# Residual temperature ripple under two-core task migration

## Statement

Two identical cores exchange a heavy and a light task at intervals $t_h$, the hold time. Each core dissipates $P_m+p$ for one hold time and $P_m-p$ for the next, in opposition to the other, so that the total power is $2P_m$ and the period is $2t_h$. The self resistance $R_s$ is the steady temperature rise of a core per unit power dissipated in that core. The mutual resistance $R_m$ is its steady rise per unit power dissipated in the other core.

Let each core be a single thermal node of heat capacity $C$. Under the premises listed below, every initial condition leads to the same periodic steady state. In it both cores have the same mean rise above the heat sinks,

$$\bar\theta=P_m\,(R_s+R_m), \tag{1}$$

and the largest deviation of either core from this mean is

$$\Delta=p\,R_d\tanh\frac{t_h}{2\tau_d},\qquad R_d=R_s-R_m,\qquad \tau_d=R_dC. \tag{2}$$

Here $R_d$ and $\tau_d$ are the resistance and the time constant of the differential mode. The ripple $\Delta$ is an amplitude: a core reaches $\bar\theta+\Delta$ at the end of its heavy interval and $\bar\theta-\Delta$ at the end of its light interval, and its peak-to-peak swing is $2\Delta$.

If the cores are attached to further heat-storing nodes in a mirror-symmetric network, Eq. (1) still holds and the right side of Eq. (2) is an upper bound on the ripple.

## Premises

The cores lie on two tiers of a stack, one above the other, with a bonding layer between them and a heat sink on each outer face.

1. Each core has a uniform temperature $T_i$ ($i=1,2$) and the same heat capacity $C>0$.
2. Each core is joined to its own sink by a thermal conductance $g>0$ and to the other core by a conductance $g_b\ge 0$. These paths store no heat, and there are no other paths.
3. Both sinks are held at the same constant temperature $T_a$. Temperatures are written as rises $\theta_i=T_i-T_a$.
4. The quantities $C$, $g$ and $g_b$ are independent of temperature and time.
5. The powers are prescribed and independent of temperature. An exchange of tasks takes no time and dissipates no additional energy.

With $0<p\le P_m$ the powers are

$$P_1(t)=P_m+p\,s(t),\qquad P_2(t)=P_m-p\,s(t),$$

where $s(t)=+1$ for $0\le t<t_h$, $s(t)=-1$ for $t_h\le t<2t_h$, and $s$ repeats with period $2t_h$. Core 1 thus takes the heavy task at $t=0$.

## Derivation

### Energy balance and the two resistances

The heat stored in a core changes at a rate equal to the power dissipated in it, less the flows to its sink and to the other core:

$$\begin{aligned}C\dot\theta_1&=P_1-g\,\theta_1-g_b(\theta_1-\theta_2),\\ C\dot\theta_2&=P_2-g\,\theta_2-g_b(\theta_2-\theta_1).\end{aligned} \tag{3}$$

A dot denotes a time derivative. Since the powers are bounded and $C>0$, the temperatures are continuous at each exchange, while their slopes jump.

For constant powers and vanishing time derivatives, Eq. (3) is a linear system whose matrix has diagonal entries $g+g_b$ and off-diagonal entries $-g_b$. Its determinant is $(g+g_b)^2-g_b^2=g(g+2g_b)>0$, so it can be inverted:

$$\begin{pmatrix}\theta_1\\ \theta_2\end{pmatrix}=\frac{1}{g(g+2g_b)}\begin{pmatrix}g+g_b&g_b\\ g_b&g+g_b\end{pmatrix}\begin{pmatrix}P_1\\ P_2\end{pmatrix}.$$

By the definitions of the self and mutual resistances, the entries are

$$R_s=\frac{g+g_b}{g(g+2g_b)},\qquad R_m=\frac{g_b}{g(g+2g_b)}. \tag{4}$$

Their sum and difference are

$$R_c=R_s+R_m=\frac1g,\qquad R_d=R_s-R_m=\frac{1}{g+2g_b}. \tag{5}$$

### Common and differential modes

Define the common and differential temperatures, each with a factor of one half:

$$\theta_c=\frac{\theta_1+\theta_2}{2},\qquad \theta_d=\frac{\theta_1-\theta_2}{2}.$$

Then $\theta_1=\theta_c+\theta_d$ and $\theta_2=\theta_c-\theta_d$. In half the sum of the two equations (3), the flow through the bond and the alternating power both cancel. In half their difference, $P_m$ cancels, and the bond contributes $g_b(\theta_1-\theta_2)=2g_b\theta_d$. Hence

$$C\dot\theta_c=P_m-g\,\theta_c,\qquad C\dot\theta_d=p\,s(t)-(g+2g_b)\,\theta_d.$$

Multiplying the first equation by $R_c$ and the second by $R_d$ gives two uncoupled relaxation equations,

$$\tau_c\dot\theta_c+\theta_c=P_mR_c,\qquad \tau_c=R_cC, \tag{6}$$

$$\tau_d\dot\theta_d+\theta_d=pR_d\,s(t),\qquad \tau_d=R_dC. \tag{7}$$

By Eq. (5) the time constants are in the ratio $\tau_c/\tau_d=1+2g_b/g\ge1$.

The schedule $s(t)$ does not enter Eq. (6), whose solution is

$$\theta_c(t)=P_mR_c+\left[\theta_c(0)-P_mR_c\right]e^{-t/\tau_c}.$$

This is periodic when the bracket vanishes, and it tends to the constant $P_mR_c$ from any starting value. All the time dependence of the periodic state therefore lies in $\theta_d$.

### The periodic state of the differential mode

During a hold interval that starts at $t_0$, the sign $s$ is constant, and Eq. (7) has the solution

$$\theta_d(t_0+u)=s\,pR_d+\left[\theta_d(t_0)-s\,pR_d\right]e^{-u/\tau_d},\qquad 0\le u\le t_h. \tag{8}$$

Write $a=e^{-t_h/\tau_d}$, so that $0<a<1$, and let $y_n=\theta_d(nt_h)$ be the value at the $n$th exchange. By continuity, the end of one interval supplies the starting value of the next. Applying Eq. (8) first with $s=+1$ and then with $s=-1$ gives

$$y_1=a\,y_0+(1-a)\,pR_d,\qquad y_2=a\,y_1-(1-a)\,pR_d.$$

Eliminating $y_1$ gives the map over one full period,

$$y_2=a^2y_0-(1-a)^2\,pR_d.$$

The equation is of first order and its drive has period $2t_h$, so periodicity of the solution is equivalent to $y_2=y_0$. This condition is linear in $y_0$, with the nonzero coefficient $1-a^2=(1-a)(1+a)$. It has the single solution

$$y_0=-\Delta,\qquad \Delta=pR_d\,\frac{1-a}{1+a}. \tag{9}$$

Since $(1-a)pR_d=(1+a)\Delta$, the value at the intermediate exchange is $y_1=-a\Delta+(1+a)\Delta=+\Delta$.

Now put $x=t_h/(2\tau_d)$, so that $a=e^{-2x}$. Multiplying numerator and denominator by $e^{x}$ gives

$$\frac{1-a}{1+a}=\frac{e^{x}-e^{-x}}{e^{x}+e^{-x}}=\tanh x.$$

The quantity $\Delta$ of Eq. (9) is therefore the expression in Eq. (2). It remains to show that it is the largest deviation from the mean and that the periodic state is approached.

### Extremes and mean

Denote the periodic solution by $\theta_d^*$. Inserting $\theta_d(0)=-\Delta$ in Eq. (8), and using $pR_d+\Delta=2pR_d/(1+a)$, gives

$$\theta_d^*(t)=pR_d\left[1-\frac{2\,e^{-t/\tau_d}}{1+a}\right],\qquad 0\le t\le t_h. \tag{10}$$

The exponential decreases, so $\theta_d^*$ rises monotonically from $-\Delta$ to $+\Delta$ and has no extremum inside the interval. In the second interval both the starting value and the drive have the opposite sign. By linearity,

$$\theta_d^*(t+t_h)=-\theta_d^*(t).$$

It follows that $|\theta_d^*|\le\Delta$ at all times, with equality at the exchanges. It also follows that the integrals of $\theta_d^*$ over the two halves of a period cancel, so its mean is zero. The core temperatures in the periodic state are

$$\theta_1=P_mR_c+\theta_d^*(t),\qquad \theta_2=P_mR_c-\theta_d^*(t).$$

Each has the mean $P_mR_c=P_m(R_s+R_m)$, and each deviates from it by at most $\Delta$. This proves Eqs. (1) and (2).

### Approach to the periodic state

The difference of two solutions of Eq. (7) obeys the same equation without the drive. For any starting value, therefore,

$$\theta_d(t)-\theta_d^*(t)=\left[\theta_d(0)+\Delta\right]e^{-t/\tau_d}. \tag{11}$$

Together with the decay of the common mode, this shows that every initial condition leads to the periodic state.

During the approach the deviation can exceed $\Delta$. If both cores start at $\bar\theta$, then $\theta_c$ stays constant and $\theta_d(0)=0$. Equation (11) at $t=t_h$ then gives a first peak of $(1+a)\Delta$ above the mean.

## Consequences

### Slow and fast migration

Without migration, $s=+1$ at all times, and Eq. (7) puts the heavily loaded core at $\bar\theta+pR_d$ in the steady state. Migration leaves the mean unchanged and multiplies the excess $pR_d$ by $\tanh x$. It lowers the peak temperature by

$$pR_d-\Delta=pR_d\,\frac{2a}{1+a},$$

which tends to zero as $t_h/\tau_d\to\infty$ and to $pR_d$ as $t_h/\tau_d\to0$.

Because $R_dx=t_h/(2C)$, Eq. (2) can also be written

$$\Delta=\frac{p\,t_h}{2C}\,\frac{\tanh x}{x}. \tag{12}$$

The derivative of $\tanh x$ is $1-\tanh^2x\le1$, and integration from zero gives $\tanh x\le x$ for $x\ge0$. The derivative is then at least $1-x^2$, and a second integration gives $\tanh x\ge x-x^3/3$. Thus

$$\frac{p\,t_h}{2C}\left(1-\frac{x^2}{3}\right)\le\Delta\le\frac{p\,t_h}{2C}. \tag{13}$$

For fast migration the ripple approaches $pt_h/(2C)$, which contains the heat capacity and neither conductance. It falls short of this value by a fraction of at most $x^2/3$.

### Dependence on the bond

The factor $\tanh x/x$ in Eq. (12) decreases for $x>0$, since $\sinh 2x>2x$ and

$$\frac{d}{dx}\,\frac{\tanh x}{x}=\frac{2x-\sinh 2x}{2x^2\cosh^2x}<0.$$

At fixed $p$, $t_h$ and $C$, the argument $x=t_h/(2R_dC)$ falls as $R_d$ grows, so the ripple increases with $R_d$. By Eq. (5), a larger bond conductance $g_b$ therefore lowers the ripple, while the mean rise $P_m/g$ stays the same.

### Longest admissible hold time

A limit $T_{\mathrm{lim}}$ on the core temperature in the periodic state leaves a margin $\Delta_{\mathrm{lim}}=T_{\mathrm{lim}}-T_a-\bar\theta$ for the ripple. If $\Delta_{\mathrm{lim}}\le0$, no positive hold time meets the limit. If $\Delta_{\mathrm{lim}}\ge pR_d$, every hold time meets it. Between these cases, since the hyperbolic tangent is increasing, the requirement $\Delta\le\Delta_{\mathrm{lim}}$ is equivalent to

$$t_h\le t_{h,\max}=2\tau_d\,\operatorname{artanh}\frac{\Delta_{\mathrm{lim}}}{pR_d}. \tag{14}$$

### Linear leakage feedback

Relax premise 5 by letting each core dissipate an additional leakage power $\lambda\theta_i$, with a constant slope $\lambda\ge0$. Any temperature-independent part of the leakage is counted in $P_m$. The new term turns $g$ into $g-\lambda$ in Eq. (3). For $\lambda<g$ the whole derivation applies with this replacement and gives

$$\bar\theta_\lambda=\frac{P_m}{g-\lambda},\qquad R_{d,\lambda}=\frac{1}{g+2g_b-\lambda},\qquad \Delta_\lambda=pR_{d,\lambda}\tanh\frac{t_h}{2R_{d,\lambda}C}. \tag{15}$$

Feedback raises the differential resistance and hence the ripple, but Eq. (13) keeps the ripple below $pt_h/(2C)$. The mean rise, in contrast, diverges as $\lambda$ approaches $g$. For $\lambda\ge g$ and $\theta_c(0)\ge0$, the common mode obeys $C\dot\theta_c=P_m+(\lambda-g)\theta_c\ge P_m$ and grows without bound. The schedule is absent from this equation, so no choice of hold time moves the runaway threshold $\lambda=g$.

## Upper bound for tiers with several nodes

Keep the prescribed powers of premise 5, and replace premises 1 and 2 by the following. Each half of the stack is a network of $N$ nodes with constant conductances and constant positive heat capacities, and the halves are mirror images. Within a half, every node has a conducting path to the sink. The halves are coupled through conductances that join nodes to their own mirror images. The power of each half enters at one node, the core, whose heat capacity is $C$.

Let $\mathbf M$ be the diagonal matrix of heat capacities, $\mathbf K$ the conductance matrix of one half, $\mathbf B$ the diagonal matrix of the couplings, and $\mathbf e$ the unit vector that selects the core. The symmetric matrix $\mathbf K$ is positive definite: its quadratic form is the sum over all links of conductance times squared temperature difference, with the sink at zero, and this vanishes only when every node is at zero. Since $\mathbf B$ has no negative entries, $\mathbf K+2\mathbf B$ is positive definite too.

The energy balance of the first half is $\mathbf M\dot{\boldsymbol\theta}_1=P_1\mathbf e-\mathbf K\boldsymbol\theta_1-\mathbf B(\boldsymbol\theta_1-\boldsymbol\theta_2)$, and that of the second follows by exchanging the indices. Half the sum and half the difference are

$$\mathbf M\dot{\boldsymbol\theta}_c=P_m\mathbf e-\mathbf K\boldsymbol\theta_c,\qquad \mathbf M\dot{\boldsymbol\theta}_d=p\,s(t)\,\mathbf e-(\mathbf K+2\mathbf B)\,\boldsymbol\theta_d.$$

The common mode relaxes to the steady state for equal powers $P_m$, in which the core rise is $P_m(R_s+R_m)$ by the definitions of the resistances.

For the differential mode, the spectral theorem supplies a basis $\mathbf v_k$ and time constants $\tau_k>0$ with

$$(\mathbf K+2\mathbf B)\,\mathbf v_k=\frac{\mathbf M\mathbf v_k}{\tau_k},\qquad \mathbf v_j^{\mathsf T}\mathbf M\mathbf v_k=\delta_{jk}.$$

Expand $\boldsymbol\theta_d=\sum_k z_k\mathbf v_k$ and multiply its equation by $\mathbf v_k^{\mathsf T}$. This gives $\dot z_k=p\,s\,\mathbf e^{\mathsf T}\mathbf v_k-z_k/\tau_k$. The contribution $w_k=z_k\,\mathbf e^{\mathsf T}\mathbf v_k$ of mode $k$ to the core temperature then obeys

$$\tau_k\dot w_k+w_k=p\,r_k\,s(t),\qquad r_k=\tau_k\,(\mathbf e^{\mathsf T}\mathbf v_k)^2\ge0.$$

This has the form of Eq. (7). In the periodic state each $w_k$ has zero mean, so Eq. (1) holds. No $r_k$ is negative, so all contributions peak at the same exchange, and their amplitudes add:

$$\Delta_N=p\sum_k r_k\tanh\frac{t_h}{2\tau_k}. \tag{16}$$

Two sum rules constrain the coefficients. Constant powers $P_m\pm p$ give a steady differential rise $p(R_s-R_m)$ at the core, so $\sum_k r_k=R_d$. The normalisation of the basis implies $\sum_k\mathbf v_k\mathbf v_k^{\mathsf T}=\mathbf M^{-1}$, whose core entry gives $\sum_k r_k/\tau_k=1/C$.

The numbers $r_k/R_d$ are thus nonnegative weights that sum to one. The hyperbolic tangent is concave for positive argument, and Jensen's inequality gives

$$\Delta_N\le pR_d\tanh\left(\frac{t_h}{2R_d}\sum_k\frac{r_k}{\tau_k}\right)=pR_d\tanh\frac{t_h}{2R_dC}.$$

This is the bound stated at the outset, with $R_d$ taken from the whole network and $C$ from the core node. For $N=1$ it is an equality.

## Numerical illustration

Consider a model stack of two tiers with symmetric double-sided cooling that obeys premises 1 to 5. Its parameters are assumed, and the results are those of the model. Each core has an assumed area $A$ of 4 mm², an assumed thickness $d$ of 0.05 mm and an assumed volumetric heat capacity $c_v$ of 1.6 J/(cm³ K). The area-specific thermal resistances are assumed to be $r_o$ = 20 K mm²/W from each core to its sink and $r_b$ = 30 K mm²/W across the bond.

Then $C=c_vAd$ is 0.320 mJ/K, $g=A/r_o$ is 0.200 W/K, and $g_b=A/r_b$ is 0.133 W/K. Equation (4) gives a self resistance of 3.57 K/W and a mutual resistance of 1.43 K/W, so that $R_d$ is 2.14 K/W. The time constants are $\tau_d$ = 0.686 ms and $\tau_c$ = 1.60 ms.

Let the sinks be at 320 K, with $P_m$ = 8 W and $p$ = 6 W. By Eq. (1) the mean rise is 40.0 K, which puts the mean core temperature at 360.0 K. Without migration the heavily loaded core lies $pR_d$ = 12.9 K higher, at 372.9 K. With migration, Eqs. (2) and (13) give the following values.

| Hold time $t_h$ (ms) | $x=t_h/(2\tau_d)$ | Ripple $\Delta$ (K) | Bound $pt_h/(2C)$ (K) | Peak temperature (K) |
|---|---|---|---|---|
| 0.1 | 0.0729 | 0.936 | 0.938 | 360.9 |
| 0.5 | 0.365 | 4.49 | 4.69 | 364.5 |
| 2 | 1.46 | 11.5 | 18.8 | 371.5 |
| 5 | 3.65 | 12.8 | 46.9 | 372.8 |

At the shortest hold time the ripple is within one percent of $pt_h/(2C)$, and at the longest it is within one percent of the unmigrated excess $pR_d$. A temperature limit of 362 K leaves a margin of 2.0 K, for which Eq. (14) allows hold times up to 0.215 ms.

The ripple bends from linear growth to saturation near $t_h=2\tau_d$ = 1.37 ms, where the bound $pt_h/(2C)$ crosses the unmigrated excess $pR_d$. The figure shows Eq. (2) and these two limits against the hold time on logarithmic axes, for the model stack with $p$ = 6 W, $C$ = 0.320 mJ/K and $R_d$ = 2.14 K/W. The curve reaches the margin of 2.0 K while still on its linear part, so the longest admissible hold time depends here on the heat capacity and hardly at all on $R_d$.

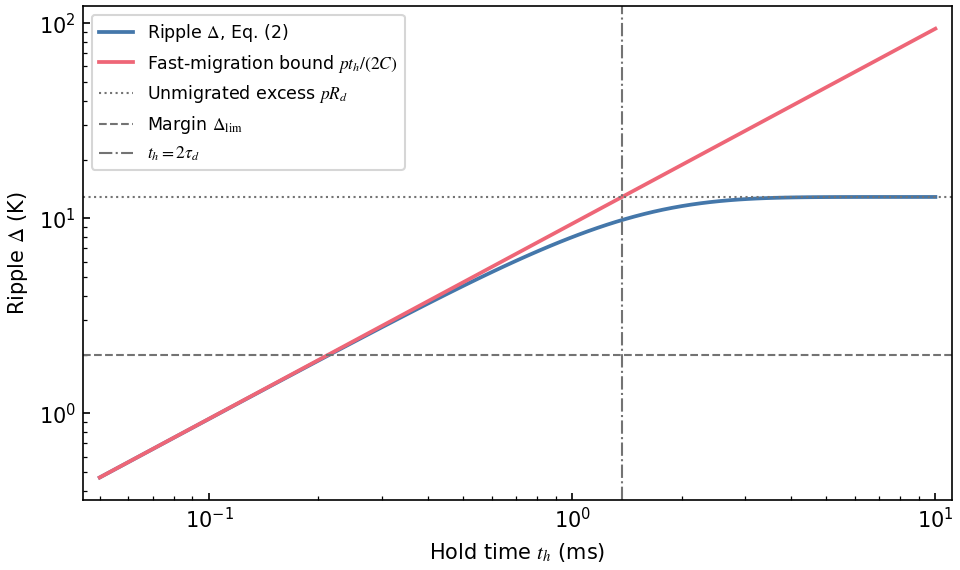

At the hold time of 0.5 ms, migration lowers the peak by 8.37 K and leaves a ripple of 4.49 K. A start from equal temperatures at the mean gives a first peak 6.66 K above the mean. Adding leakage with an assumed slope $\lambda$ of 0.04 W/K, which is below $g$, changes the mean rise to 50.0 K and the ripple to 4.52 K by Eq. (15). In this stack the feedback thus raises the mean rise by 25 percent and the ripple by 0.69 percent.